## The optimal dose for kinetic selectivity and its response to process changes

A pulse of trimethylaluminium reaches two surfaces at once: surface 1, a model of SiO$_2$, and surface 2, a model nitride that reacts more slowly. Each coverage $\theta_i$ is the fraction of reactive sites that have taken up a precursor molecule. A very short pulse leaves both surfaces nearly empty and a very long one fills both, so the coverage difference has a maximum at an intermediate dose.

### Model and conventions

The premises are these.

- Both surfaces have the same site density $N$, start empty, and see the same precursor partial pressure $p(t)$. Gas and surfaces share the temperature $T$.
- The precursor arrives as the monomer Al(CH$_3$)$_3$ of mass $m$. Each adsorbed molecule occupies one site and stays there during the pulse.
- A molecule that strikes surface $i$ reacts with probability $s_i(1-\theta_i)$, where $s_i$ is the initial sticking coefficient.

The Hertz–Knudsen flux is $p/\sqrt{2\pi m k_\mathrm{B}T}$. Multiplying it by the reaction probability and dividing by $N$ gives

$$\frac{d\theta_i}{dt}=k_i\,p\,(1-\theta_i),\qquad k_i=\frac{s_i}{N\sqrt{2\pi m k_\mathrm{B}T}} .$$

With the dose defined as $D=\int p\,dt$, integration from an empty surface yields

$$\theta_i(D)=1-e^{-k_iD}.$$

The uptake constants $k_i$ have the unit of an inverse dose. Their ratio is $r=k_1/k_2>1$.

### The optimum

Two measures of selectivity are the difference $\Delta=\theta_1-\theta_2$ and the ratio $S=\theta_1/\theta_2$. Because the site densities are equal, $N\Delta$ is the excess of adsorbed molecules per area on the oxide. The difference obeys

$$\Delta(D)=e^{-k_2D}-e^{-k_1D},\qquad \frac{d\Delta}{dD}=k_1e^{-k_1D}-k_2e^{-k_2D}.$$

The derivative is positive while $e^{(k_1-k_2)D}<r$ and negative afterwards. The difference therefore has a single maximum, at

$$D^*=\frac{\ln r}{k_1-k_2}.$$

There $e^{-k_2D^*}=r^{-1/(r-1)}$, and $e^{-k_1D^*}$ is smaller by the factor $1/r$. Hence

$$\Delta^*=\left(1-\frac1r\right)r^{-1/(r-1)} .$$

The ratio behaves differently. Its logarithmic derivative is

$$\frac{d\ln S}{dD}=\frac{k_1}{e^{k_1D}-1}-\frac{k_2}{e^{k_2D}-1}.$$

For fixed $D>0$ the function $k/(e^{kD}-1)$ decreases with $k$, so the right-hand side is negative. The ratio falls steadily from $r$ in the limit of zero dose to 1 in the limit of infinite dose.

### Three rules of response

**Rule 1: the quality of the optimum depends on $r$ alone.** The coverages at the optimum follow from

$$k_2D^*=\frac{\ln r}{r-1},\qquad k_1D^*=\frac{r\ln r}{r-1}.$$

For $r>1$ the inequalities $1-1/r<\ln r<r-1$ make the first expression fall with $r$ and the second rise. A larger $r$ thus lowers $\theta_2$ and raises $\theta_1$ at the optimum, and both $\Delta^*$ and $S^*=S(D^*)$ increase. Differentiating $\ln\Delta^*$ gives the size for a small change:

$$\frac{d\ln\Delta^*}{d\ln r}=g=\frac{r\ln r}{(r-1)^2}.$$

**Rule 2: the optimal dose falls when either surface becomes more reactive.** Differentiating $\ln D^*$ gives

$$d\ln D^*=-a_1\,d\ln k_1-a_2\,d\ln k_2,$$

$$a_1=\frac{r}{r-1}-\frac1{\ln r},\qquad a_2=\frac1{\ln r}-\frac1{r-1}.$$

The same inequalities make $a_1$ and $a_2$ positive, and their sum is 1.

**Rule 3: to first order, retuning the dose does not change the difference.** At the optimum $d\Delta/dD=0$. A small change in $k_1$ or $k_2$ therefore alters $\Delta$ at the old dose by the same first-order amount as it alters $\Delta^*$. The gain from retuning is of second order.

### The question

The reference process runs at 500 K and a precursor pressure of 10 Pa, with $m=$ 72.09 amu. The model assumes $N=$ 4 nm$^{-2}$ and initial sticking coefficients $s_1=$ 0.001 and $s_2=$ 0.00005. These give $k_1=$ 3.47 Pa$^{-1}$ s$^{-1}$ and $r=$ 20. The pressure is constant during the pulse, so the optimal pulse time is $t^*=D^*/p$.

One condition is now changed at a time:

1. The precursor pressure is doubled.
2. A treatment of the nitride halves $s_2$.
3. A treatment of the oxide halves $s_1$.
4. The temperature is raised to 550 K. The sticking coefficients are assumed to follow $s_i\propto e^{-E_i/k_\mathrm{B}T}$, with assumed barriers $E_1=$ 0.10 eV and $E_2=$ 0.30 eV and with the reference values at 500 K.

In which direction, and by how much, do the optimal pulse time and the largest coverage difference move? What happens if the old pulse time is kept?

### Prediction by reasoning

At the reference value of $r$ the response coefficients are $a_1=$ 0.719, $a_2=$ 0.281 and $g=$ 0.166. Holding them constant over a finite change turns the rules into power-law estimates.

**Change 1, pressure.** Neither $k_1$ nor $k_2$ contains $p$. The optimal dose, $\Delta^*$ and $S^*$ stay as they were, and the optimal time halves. If the old time is kept, the dose doubles and lies beyond the maximum, so both the difference and the ratio fall. The size follows from $x_i=e^{-k_iD^*}$, because doubling the dose squares each $x_i$:

$$\frac{\Delta(2D^*)}{\Delta^*}=\frac{x_2^2-x_1^2}{x_2-x_1}=x_1+x_2,\qquad \frac{S(2D^*)}{S^*}=\frac{1+x_1}{1+x_2}.$$

**Change 2, slower nitride.** A smaller $k_2$ raises $r$, so $\Delta^*$ grows, by an estimated factor $2^{g}$. The optimal dose also grows, by an estimated factor $2^{a_2}$: the nitride fills more slowly, which leaves more time to complete the oxide. At the old pulse time $\theta_1$ is unchanged and $\theta_2$ is lower, so the difference improves even without retuning.

**Change 3, slower oxide.** A smaller $k_1$ lowers $r$, so $\Delta^*$ shrinks, by an estimated factor $2^{-g}$. The optimal dose grows by an estimated factor $2^{a_1}$. Since $a_1>a_2$ here, the estimated shift in pulse time is larger than for change 2. At the old pulse time $\theta_1$ is lower and $\theta_2$ is unchanged, so the difference falls.

**Change 4, temperature.** The uptake constants contain the barrier factor and the factor $T^{-1/2}$ from the flux:

$$\frac{d\ln k_i}{d\ln T}=b_i=\frac{E_i}{k_\mathrm{B}T}-\frac12 .$$

Both $b_i$ are positive throughout the interval, so both surfaces react faster and the optimal dose falls. The flux factor cancels in $r$. Because $E_2>E_1$, heating accelerates the nitride more, $r$ decreases, and $\Delta^*$ falls. With $b_i$ taken at the reference temperature $T_0$ and the new temperature called $T_1$, the estimated factors are $(T_1/T_0)^{-(a_1b_1+a_2b_2)}$ for the dose and $(T_1/T_0)^{-g(b_2-b_1)}$ for the difference.

### Prediction by calculation

The full expressions for $D^*$ and $\Delta^*$, evaluated with the changed constants, give the following values. The last column is the difference reached when the reference pulse time is kept.

| Case | $r$ | $D^*$ (Pa s) | $t^*$ (ms) | $\Delta^*$ | $S^*$ | $\Delta$ at old time |
|---|---|---|---|---|---|---|
| Reference | 20 | 0.909 | 90.9 | 0.811 | 6.56 | 0.811 |
| 1. Pressure doubled | 20 | 0.909 | 45.4 | 0.811 | 6.56 | 0.728 |
| 2. $s_2$ halved | 40 | 1.09 | 109 | 0.887 | 10.8 | 0.881 |
| 3. $s_1$ halved | 10 | 1.47 | 147 | 0.697 | 4.09 | 0.647 |
| 4. Temperature raised | 13.1 | 0.682 | 68.2 | 0.747 | 4.90 | 0.729 |

The signs agree with the reasoning in every row. The sizes compare as follows, each number being a factor relative to the reference.

| Change | $D^*$, estimate | $D^*$, full | $\Delta^*$, estimate | $\Delta^*$, full |
|---|---|---|---|---|
| 2. $s_2$ halved | 1.22 | 1.20 | 1.12 | 1.09 |
| 3. $s_1$ halved | 1.65 | 1.62 | 0.891 | 0.859 |
| 4. Temperature raised | 0.742 | 0.750 | 0.929 | 0.921 |

The estimates differ from the full values because $a_1$, $a_2$ and $g$ vary with $r$ during a finite change, and in change 4 the $b_i$ vary with temperature as well.

Retuning the pulse raises the difference by 0.00552 in change 2, 0.0494 in change 3 and 0.0179 in change 4. In change 1 it recovers 0.0837, since the old pulse time then delivers twice the optimal dose.

Retuning moves each changed process from the reference pulse time, marked by the vertical line, to the maximum of its own curve of $\Delta$ against pulse time. The pressure is 10 Pa except in change 1, and the temperature is 500 K except in change 4. At the line, the curve for the slower nitride is already close to its maximum, whereas the curve for doubled pressure is well past its own.

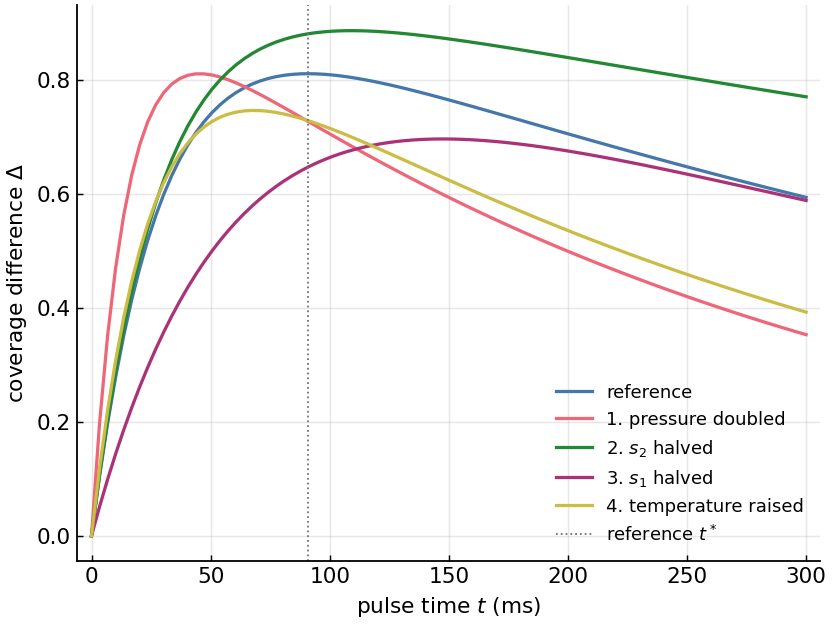

The opposite error separates the two measures of selectivity. If the pressure is halved at the old pulse time, the dose is $D^*/2$. The difference falls to 0.718, while the ratio rises from 6.56 to 10.5. With doubled pressure the ratio falls to 3.69. A change that improves the ratio can therefore reduce the coverage difference.

### What the shift in pulse time reveals

Changes 2 and 3 both lengthen the optimal pulse, yet the first raises $\Delta^*$ and the second lowers it. The direction in which $t^*$ moves does not determine whether selectivity has improved; the direction in which $r$ moves does. Within the stated premises, a process change raises the attainable coverage difference if and only if it increases $k_1/k_2$. The common scale of the two constants sets the dose at which that difference is reached.